\section{Thermal stresses in a circular line inside an elastically different dielectric}

A long aluminium line of circular cross-section, radius $a$, lies in a dielectric matrix that extends to infinity. The line carries no current. Line and matrix are free of stress at the temperature $T_0$ and are then cooled to $T$. Both are isotropic and linearly elastic, strains are small, the interface stays bonded, and neither solid flows. The line has the Lam\'e constants $\lambda$ and $G$ and the bulk modulus $B=\lambda+\tfrac23 G$. The matrix has the shear modulus $G_m$ and the bulk modulus $B_m$. Tension counts as positive.

With constant expansion coefficients $\alpha$ of the line and $\alpha_m$ of the matrix, the mismatch strain is
\begin{equation}
e=(\alpha-\alpha_m)(T_0-T).
\label{eq:mismatch}
\end{equation}
It is positive when the line, left to itself, would shrink more than the matrix. Displacements and strains are measured from the state in which the matrix has contracted freely, without stress. The matrix fixes the axial strain of the line, so $\varepsilon_z=0$ in this measure.

\subsection{The law of the line}

The elastic strain in the line is the measured strain plus $e$ in each direction. For a radial displacement $u(r)$, radial equilibrium reduces to
\begin{equation}
\frac{d}{dr}\left(\frac{du}{dr}+\frac{u}{r}\right)=0,
\qquad u=Cr+\frac{D}{r}.
\label{eq:radial}
\end{equation}
The displacement is finite on the axis, so $D=0$ in the line. Both transverse strains then equal one constant $\varepsilon_t$, and Hooke's law gives the transverse stress $s_t$ and the axial stress $s_z$:
\begin{align}
s_t&=\lambda(2\varepsilon_t+3e)+2G(\varepsilon_t+e)=3Be+2(\lambda+G)\varepsilon_t,
\label{eq:linet}\\
s_z&=\lambda(2\varepsilon_t+3e)+2Ge=3Be+2\lambda\varepsilon_t.
\label{eq:linez}
\end{align}
A second relation between $s_t$ and $\varepsilon_t$ has to come from the matrix.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its result.}

The line pulls on the wall of its hole equally in all transverse directions. The matrix is therefore under equal all-round tension, and its resistance is measured by its bulk modulus. The area $A$ of the hole changes by the fraction $\Delta A/A=2\varepsilon_t$, hence
\begin{equation}
s_t=-B_m\frac{\Delta A}{A}=-2B_m\varepsilon_t
\qquad\text{(wrong)}.
\label{eq:wrongwall}
\end{equation}
Substituting $\varepsilon_t=-s_t/(2B_m)$ in \eqref{eq:linet} and \eqref{eq:linez} gives
\begin{equation}
s_t^{\rm w}=\frac{3Be\,B_m}{B_m+\lambda+G},
\qquad
s_z^{\rm w}=3Be-\frac{\lambda s_t^{\rm w}}{B_m}
\qquad\text{(wrong)}.
\label{eq:wrongresult}
\end{equation}

\subsection{The symptom}

Let the shear modulus of the matrix go to zero while $B_m$ stays fixed, and keep the axial strain of the line at its prescribed value. The matrix becomes a fluid. In a fluid at rest without body forces the pressure is uniform. It vanishes far from the line, so it vanishes at the wall too, and $s_t$ must be zero.

The stress $s_t^{\rm w}$ in \eqref{eq:wrongresult} does not contain $G_m$. It keeps its full value in this limit, although the matrix can no longer pull on the line in the transverse directions.

\subsection{The faulty line}

The equations \eqref{eq:linet} and \eqref{eq:linez} do not involve the matrix moduli, so the fault lies in \eqref{eq:wrongwall}. An equal pull around the wall does not make the radial and hoop stresses in the matrix equal. Radial equilibrium demands
\begin{equation}
\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0.
\label{eq:equilibrium}
\end{equation}
If $\sigma_r=\sigma_\theta$ held throughout the matrix, $\sigma_r$ would be independent of $r$. Since it vanishes at infinity, it would vanish at the wall as well. The all-round tension assumed in the wrong attempt thus excludes the very pull that was meant to cause it.

The wrong line also confuses two changes of size. A bulk modulus relates the mean stress in a material to the change in volume of that material. The quantity $\Delta A/A$ describes the hole, which the matrix does not fill.

\subsection{The mended derivation}

Equation \eqref{eq:radial} holds in the matrix too. With $\varepsilon_z=0$ its general solution carries the radial stress
\begin{equation}
\sigma_r=2\left(B_m+\tfrac13G_m\right)C-\frac{2G_mD}{r^2}.
\label{eq:matrixstress}
\end{equation}
The stress vanishes at infinity, so $C=0$. Continuity of the displacement at the wall, $D/a=\varepsilon_t a$, gives $D=\varepsilon_t a^2$. The strains in the matrix are
\begin{equation}
\varepsilon_r=-\varepsilon_t\frac{a^2}{r^2},\qquad
\varepsilon_\theta=+\varepsilon_t\frac{a^2}{r^2},\qquad
\varepsilon_z=0.
\label{eq:matrixstrain}
\end{equation}
Their sum is zero at every point. The matrix changes its shape but not its volume: the outer field is pure shear, and $B_m$ has dropped out. Continuity of the radial stress at $r=a$ now supplies the correct wall relation,
\begin{equation}
s_t=-2G_m\varepsilon_t.
\label{eq:wall}
\end{equation}
Inserting $\varepsilon_t=-s_t/(2G_m)$ in \eqref{eq:linet} gives
\begin{equation}
s_t\left(1+\frac{\lambda+G}{G_m}\right)=3Be,
\end{equation}
and with \eqref{eq:linez} the two stresses are
\begin{equation}
\boxed{\;
s_t=\frac{3Be\,G_m}{G_m+\lambda+G},
\qquad
s_z=3Be-\frac{\lambda s_t}{G_m}.
\;}
\label{eq:result}
\end{equation}
The mean stress $s_h=(2s_t+s_z)/3$ follows as
\begin{equation}
s_h=B\left(3e-\frac{s_t}{G_m}\right).
\label{eq:mean}
\end{equation}
Subtracting \eqref{eq:linet} from \eqref{eq:linez} gives $s_z-s_t=Gs_t/G_m$. On cooling with $e>0$ the axial tension therefore exceeds the transverse tension for every finite $G_m$.

\paragraph{Two limits.} For $G_m\to0$ the transverse stress vanishes, as the fluid requires, and
\begin{equation}
s_z\to\frac{G(3\lambda+2G)}{\lambda+G}\,e.
\end{equation}
The factor in front of $e$ is Young's modulus of the line, so the line is in uniaxial tension. For $G_m\to\infty$ the wall cannot move, and both stresses tend to $3Be$.

\paragraph{An energy check.} The elastic energy of the matrix per unit length is
\begin{equation}
W_m=\int_a^\infty G_m\left(\varepsilon_r^2+\varepsilon_\theta^2\right)2\pi r\,dr
=2\pi a^2G_m\varepsilon_t^2 .
\end{equation}
That of the line is
\begin{equation}
W_l=\pi a^2\left\{\frac{\lambda}{2}(2\varepsilon_t+3e)^2
+G\left[2(\varepsilon_t+e)^2+e^2\right]\right\}.
\end{equation}
Its derivative is $dW_l/d\varepsilon_t=2\pi a^2s_t$, with $s_t$ from \eqref{eq:linet}. The minimum of $W_l+W_m$ thus requires $s_t+2G_m\varepsilon_t=0$, which is \eqref{eq:wall} again, obtained without balancing stresses at the wall.

\subsection{The size of the error}

Dividing the wrong transverse stress by the correct one removes the mismatch strain:
\begin{equation}
\frac{s_t^{\rm w}}{s_t}
=1+\frac{(B_m-G_m)(\lambda+G)}{G_m(B_m+\lambda+G)}.
\label{eq:ratio}
\end{equation}
The relative error depends on neither the temperature interval nor the expansion coefficients. The wrong stress is too large whenever $B_m>G_m$.

The numerical case is an aluminium line in a model nitride. The compiled room-temperature stiffnesses of aluminium are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (Blaschke). The model replaces the cubic crystal by an isotropic solid with the Voigt averages
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad
G=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\lambda=B-\frac23G .
\end{equation}
They amount to $B=$ 75.9 GPa, $G=$ 26.3 GPa and $\lambda=$ 58.3 GPa. The linear expansion of aluminium is 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL).

For the nitride the assumed parameters are a shear modulus of 100 GPa, a bulk modulus of 170 GPa and an expansion coefficient of 3 ppm/K. All coefficients are held constant between the stress-free temperature of 673 K and the final temperature of 293 K. The mismatch strain is then 0.764 per cent, and $3Be=$ 1.74 GPa. The stresses below belong to this elastic model.

\begin{center}
\begin{tabular}{lccc}
\hline
Stress & Correct (GPa) & Wrong (GPa) & Excess (per cent)\\
\hline
Transverse, $s_t$ & 0.942 & 1.16 & 23.3\\
Axial, $s_z$ & 1.19 & 1.34 & 12.7\\
Mean, $s_h$ & 1.02 & 1.22 & 19.2\\
\hline
\end{tabular}
\end{center}

All three tensions come out too large. The mean tension, which pulls equally on all sides of a small volume element, is overstated by 196 MPa.

The wrong transverse stress $s_t^{\rm w}$ runs level and meets the correct $s_t$ only where $G_m=B_m$. The plot shows both, together with the correct axial stress $s_z$, against the shear modulus of the matrix for the aluminium line, with $B_m$ held at 170 GPa and the mismatch strain at 0.764 per cent. Towards a soft matrix $s_t$ vanishes while $s_z$ stays finite, and towards a stiff one both approach $3Be$.

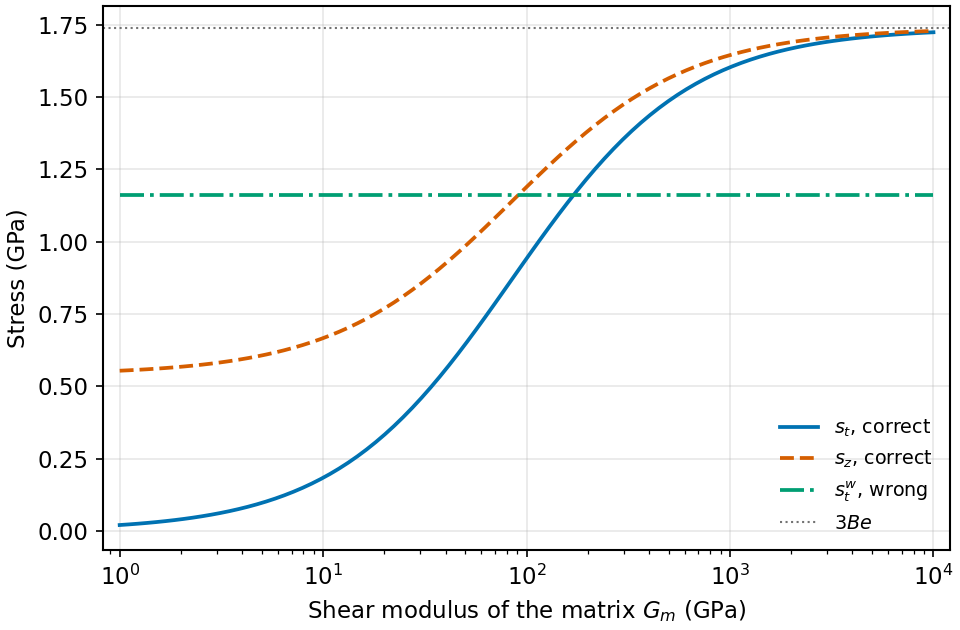

\subsection{Where the bulk modulus of the matrix does enter}

Let the matrix end at a free outer surface $r=b$, with the axial strain fixed as before. The constant $C$ in \eqref{eq:matrixstress} no longer vanishes. With $K=B_m+\tfrac13G_m$ and $f=a^2/b^2$, the condition $\sigma_r(b)=0$ gives $C=G_mD/(Kb^2)$. Continuity of the displacement gives $C+D/a^2=\varepsilon_t$. Eliminating $C$ and $D$ from $s_t=\sigma_r(a)$ leads to
\begin{equation}
s_t=-2G_{\rm eff}\,\varepsilon_t,\qquad
G_{\rm eff}=G_m\,\frac{1-f}{1+fG_m/K}.
\label{eq:finite}
\end{equation}
The result \eqref{eq:result} stays valid with $G_{\rm eff}$ in place of $G_m$. The bulk modulus appears only in the product $fG_m/K$, which vanishes as $b\to\infty$. Since $G_{\rm eff}<G_m$, a finite matrix lowers the transverse stress. For $b/a=$ 5 the model gives $G_{\rm eff}=$ 94.1 GPa and $s_t=$ 0.915 GPa, against 0.942 GPa in the infinite matrix.